# Hubbard dimer from the Gutzwiller projection equation

## Problem and conventions

Two dangling-bond orbitals on a model semiconductor surface dimer form a π-type bond that holds two electrons. The orbitals, labelled 1 and 2, are orthonormal and have equal site energies, set to zero. The Hamiltonian is

$$
H=-t\sum_{\sigma}\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U D,\qquad D=n_{1\uparrow}n_{1\downarrow}+n_{2\uparrow}n_{2\downarrow},
$$

with real $t>0$ and $U>0$. The operator $D$ counts doubly occupied sites. The Gutzwiller correlator and the transcorrelated Hamiltonian are

$$
\tau=JD,\qquad H_{\rm TC}=e^{-\tau}He^{\tau},\qquad J\ \text{real}.
$$

Let $\Phi$ be the restricted Hartree–Fock determinant and let $\langle\cdots\rangle$ denote the expectation value in $\Phi$. The projection equation is

$$
\langle (D-\langle D\rangle)H_{\rm TC}\rangle=0. \tag{1}
$$

Writing $\tau$ in place of $D$ multiplies the left side by $J$. That form therefore has the additional root $J=0$, which equation (1) removes.

**To be shown.** Equation (1) has one real solution, and at this solution $\Phi$ is an exact right eigenvector of $H_{\rm TC}$:

$$
\sinh J=-\frac{U}{4t},\qquad H_{\rm TC}\Phi=E\Phi,\qquad E=\frac U2-\sqrt{\frac{U^2}{4}+4t^2}. \tag{2}
$$

Here $E$ is the ground-state energy of the two-electron dimer, and the left eigenvector has the ionic-to-covalent amplitude ratio $e^{2J}$.

## Preparation: the two-state space

Write spin-up creation operators to the left of spin-down ones. The covalent and ionic states of interest are

$$
|C\rangle=\frac{c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger+c_{2\uparrow}^\dagger c_{1\downarrow}^\dagger}{\sqrt2}|0\rangle,\qquad
|I\rangle=\frac{c_{1\uparrow}^\dagger c_{1\downarrow}^\dagger+c_{2\uparrow}^\dagger c_{2\downarrow}^\dagger}{\sqrt2}|0\rangle .
$$

Each covalent determinant is connected to both ionic determinants by one hop of amplitude $-t$. Hence

$$
H|C\rangle=-2t|I\rangle,\qquad H|I\rangle=-2t|C\rangle+U|I\rangle,\qquad D|C\rangle=0,\qquad D|I\rangle=|I\rangle .
$$

The space spanned by $|C\rangle$ and $|I\rangle$ is closed under $H$, $D$ and $H_{\rm TC}$. The remaining two-electron states are three triplet states of energy $0$ and one odd ionic singlet of energy $U$.

To identify $\Phi$, place both electrons in the real orbital $\cos\theta\,\phi_1+\sin\theta\,\phi_2$. With $s=\sin2\theta$ the energy is

$$
-2ts+U(\cos^4\theta+\sin^4\theta)=U-2ts-\frac{U s^2}{2}.
$$

This is concave in $s$, so its minimum on $-1\le s\le1$ lies at an endpoint. The endpoint values are $U/2-2t$ at $s=1$ and $U/2+2t$ at $s=-1$. The minimum is at $s=1$, the doubly occupied bonding orbital. Expanding that determinant gives

$$
\Phi=\frac{|C\rangle+|I\rangle}{\sqrt2},\qquad \langle D\rangle=\frac12,\qquad \langle H\rangle=\frac U2-2t .
$$

## Derivation A: commutator expansion and projection

**Step A1. Transform the Hamiltonian.** In the ordered basis $(|C\rangle,|I\rangle)$ define

$$
X=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
A=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad
D=\begin{pmatrix}0&0\\0&1\end{pmatrix},\qquad H=UD-2tX .
$$

Direct multiplication gives $[X,D]=A$ and $[A,D]=X$. The expansion

$$
e^{-\tau}He^{\tau}=H+[H,\tau]+\frac1{2!}[[H,\tau],\tau]+\cdots
$$

leaves $UD$ unchanged. Acting on $X$, it produces $X$ at even orders and $A$ at odd orders. Summing the two series,

$$
H_{\rm TC}=UD-2t\,(X\cosh J+A\sinh J)=
\begin{pmatrix}0&-2te^{J}\\-2te^{-J}&U\end{pmatrix}. \tag{3}
$$

**Step A2. Evaluate the reference energy.** Averaging (3) over $\Phi$ gives half the sum of all four matrix elements:

$$
E_{\rm ref}(J)=\langle H_{\rm TC}\rangle=\frac U2-2t\cosh J. \tag{4}
$$

Its derivative is $-2t\sinh J$, so its one stationary point, $J=0$, is a maximum, and $E_{\rm ref}$ is unbounded below. Minimising $E_{\rm ref}$ therefore cannot fix $J$; equation (1) is used instead.

**Step A3. Solve the projection equation.** The projecting vector is

$$
\left(D-\frac12\right)\Phi=\frac12\Phi_\perp,\qquad \Phi_\perp=\frac{|I\rangle-|C\rangle}{\sqrt2}.
$$

From (3),

$$
H_{\rm TC}\Phi=\frac1{\sqrt2}\begin{pmatrix}-2te^{J}\\U-2te^{-J}\end{pmatrix}.
$$

The projection is consequently

$$
\langle (D-\langle D\rangle)H_{\rm TC}\rangle
=\frac14\left(U-2te^{-J}+2te^{J}\right)
=\frac{U+4t\sinh J}{4}. \tag{5}
$$

Setting this to zero gives $\sinh J=-U/(4t)$. The solution is unique because $\sinh J$ increases strictly over the real line.

**Step A4. Establish the right eigenvector.** The orthonormal vectors $\Phi$ and $\Phi_\perp$ span the two-state space, so

$$
H_{\rm TC}\Phi=E_{\rm ref}\Phi+\frac{U+4t\sinh J}{2}\Phi_\perp .
$$

At the solution the second term vanishes. Thus $\Phi$ is an exact right eigenvector with eigenvalue $E_{\rm ref}$. Since $\cosh J=\sqrt{1+U^2/(16t^2)}$, equation (4) becomes

$$
E=\frac U2-2t\sqrt{1+\frac{U^2}{16t^2}}=\frac U2-\sqrt{\frac{U^2}{4}+4t^2}.
$$

Substituting $U=-4t\sinh J$ into (4) also gives the compact form $E=-2te^{J}<0$. The trace of (3) is $U$, so the other eigenvalue is $U-E=2te^{-J}>0$. The states outside the two-state space have energies $0$ and $U$. Since a similarity transformation preserves eigenvalues, $E$ is the ground-state energy of $H$.

**Step A5. Find the left eigenvector.** Let the row vector $(\ell_C,\ell_I)$ satisfy $(\ell_C,\ell_I)H_{\rm TC}=E(\ell_C,\ell_I)$. Its first component reads

$$
-2te^{-J}\ell_I=-2te^{J}\ell_C
\quad\Longrightarrow\quad \frac{\ell_I}{\ell_C}=e^{2J}.
$$

The second component reads $-2te^{J}\ell_C+U\ell_I=-2te^{J}\ell_I$. It gives the same ratio because $U+2te^{J}=2te^{-J}$. This completes derivation A.

## Derivation B: variational minimum and factorisation

This derivation starts from the Hermitian $H$ and uses neither the matrix (3) nor the projected element (5).

**Step B1. Minimise the energy of the Gutzwiller state.** Put $x=e^{J}>0$. Up to normalisation,

$$
\Psi=e^{\tau}\Phi\propto |C\rangle+x|I\rangle,\qquad
\mathcal E(x)=\frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle}=\frac{Ux^2-4tx}{1+x^2}.
$$

Differentiation gives

$$
\frac{d\mathcal E}{dx}=\frac{4tx^2+2Ux-4t}{(1+x^2)^2}.
$$

The numerator has roots whose product is $-1$, hence one positive root. It is negative below that root and positive above it, so the root is the minimum on $x>0$. Dividing the stationary condition by $4tx$ yields

$$
x-\frac1x=-\frac U{2t}\quad\Longrightarrow\quad \sinh J=-\frac U{4t}.
$$

**Step B2. Show that the minimum is an eigenstate.** For small positive $x$, $\mathcal E(x)$ is negative, so its minimum is negative. For $x\le0$, $\mathcal E(x)\ge0$, and the pure ionic state has energy $U>0$. The minimum found in B1 is therefore the minimum over all real vectors of the two-state space. By the Rayleigh–Ritz theorem for a real symmetric matrix, $\Psi$ is the lowest eigenvector there.

The covalent component of $H\Psi=E\Psi$ gives $E=-2tx$. Inserting the positive root,

$$
x=\frac{-U+\sqrt{U^2+16t^2}}{4t}
\quad\Longrightarrow\quad
E=\frac U2-\sqrt{\frac{U^2}{4}+4t^2}.
$$

This energy is negative, whereas the states outside the two-state space have energies $0$ and $U$. Hence $\Psi$ is the ground state of the dimer.

**Step B3. Factor out the correlator.** Since $e^{\tau}$ is invertible,

$$
H_{\rm TC}\Phi=e^{-\tau}H\Psi=Ee^{-\tau}\Psi=E\Phi .
$$

Thus $\Phi$ is the right eigenvector. Equation (1) follows at once:

$$
\langle(D-\langle D\rangle)H_{\rm TC}\rangle=E\langle D-\langle D\rangle\rangle=0.
$$

**Step B4. Show that no other real $J$ solves (1).** Suppose (1) holds for some real $J$. Then $H_{\rm TC}\Phi$ is orthogonal to $(D-\tfrac12)\Phi$, which is nonzero and orthogonal to $\Phi$. In a two-dimensional space this makes $H_{\rm TC}\Phi$ proportional to $\Phi$, so $e^{\tau}\Phi$ is an eigenvector of $H$. Its amplitude ratio $e^J$ is positive. The excited eigenvector is orthogonal to $|C\rangle+x|I\rangle$ and has the negative ratio $-1/x$. Therefore $e^{\tau}\Phi$ is the ground state and $J$ is the value found in B1.

**Step B5. Obtain the left eigenvector.** Hermiticity gives $\langle\Psi|H=E\langle\Psi|$. Since $e^{\tau}H_{\rm TC}=He^{\tau}$,

$$
\langle\Psi|e^{\tau}H_{\rm TC}=\langle\Psi|He^{\tau}=E\langle\Psi|e^{\tau}.
$$

The left eigenvector is the bra of $e^{\tau}\Psi=e^{2\tau}\Phi\propto|C\rangle+e^{2J}|I\rangle$. Its ionic-to-covalent amplitude ratio is $e^{2J}$, which completes derivation B.

## Numerical answer for the model dimer

Take the assumed parameters $t=$ 0.5 eV and $U=$ 1.5 eV. The results belong to this model.

The variational energy $\mathcal E(e^J)$ has its minimum where it crosses the reference energy $E_{\rm ref}(J)$ at $J=$ −0.693, the solution of equation (1), and both curves there equal the exact ground-state energy. They are plotted against $J$ at fixed $t=$ 0.5 eV and $U=$ 1.5 eV. The curves also cross at $J=0$, the Hartree–Fock point, where $E_{\rm ref}$ has its maximum.

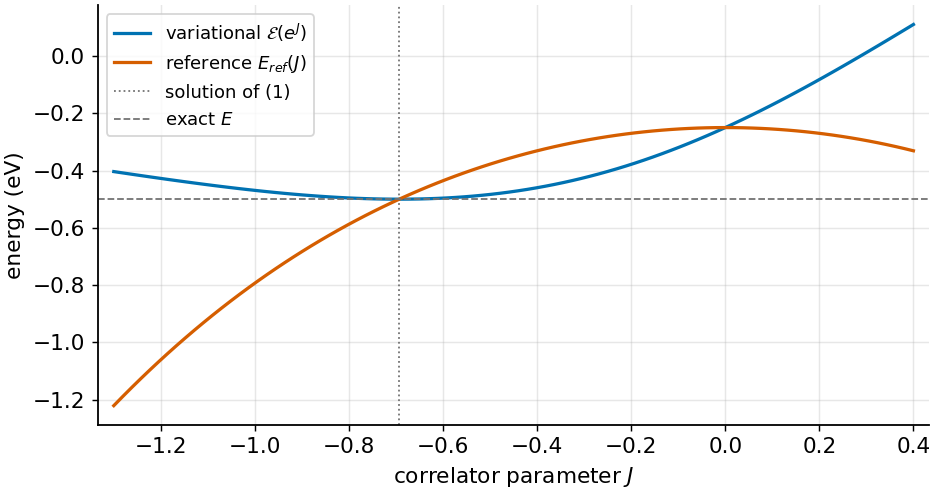

| Quantity | Formula | Value |
|---|---|---:|
| Correlator parameter | $J=-\operatorname{arsinh}[U/(4t)]$ | −0.693 |
| Hartree–Fock energy | $U/2-2t$ | −0.250 eV |
| Ground-state energy | $U/2-\sqrt{U^2/4+4t^2}$ | −0.500 eV |
| Correlation energy | $E-\langle H\rangle$ | −0.250 eV |
| Amplitude ratio in $\Psi$ | $e^{J}$ | 0.500 |
| Amplitude ratio in the left eigenvector | $e^{2J}$ | 0.250 |
| Ionic weight in $\Psi$ | $e^{2J}/(1+e^{2J})$ | 0.200 |

The ionic weight also follows from the energy. By the Hellmann–Feynman theorem,

$$
\frac{\langle\Psi|D|\Psi\rangle}{\langle\Psi|\Psi\rangle}=\frac{\partial E}{\partial U}
=\frac12-\frac{U}{4\sqrt{U^2/4+4t^2}}
=\frac{e^{2J}}{1+e^{2J}} .
$$

## What each route assumes

**Both routes** assume two electrons on two equivalent sites, orthonormal orbitals, on-site repulsion alone, real $t>0$, $U>0$ and real $J$. Both use the closure of the space spanned by $|C\rangle$ and $|I\rangle$.

**Derivation A** takes the projection equation as its starting point. Its step from one projected equation to an exact eigenvector requires that $\Phi$ and $(D-\langle D\rangle)\Phi$ span the space. It obtains the left eigenvector directly from the non-Hermitian matrix and uses no variational principle.

**Derivation B** takes the Hermiticity of $H$ and the Rayleigh–Ritz theorem as its starting point. It requires that the ground state have a positive ionic-to-covalent ratio, which B2 proves for $t>0$ and $U>0$, so that a real $J$ can represent it. The invertibility of $e^{\tau}$ then transfers the eigenvalue equation to $H_{\rm TC}$, and the two-dimensionality of the space makes the solution of (1) unique.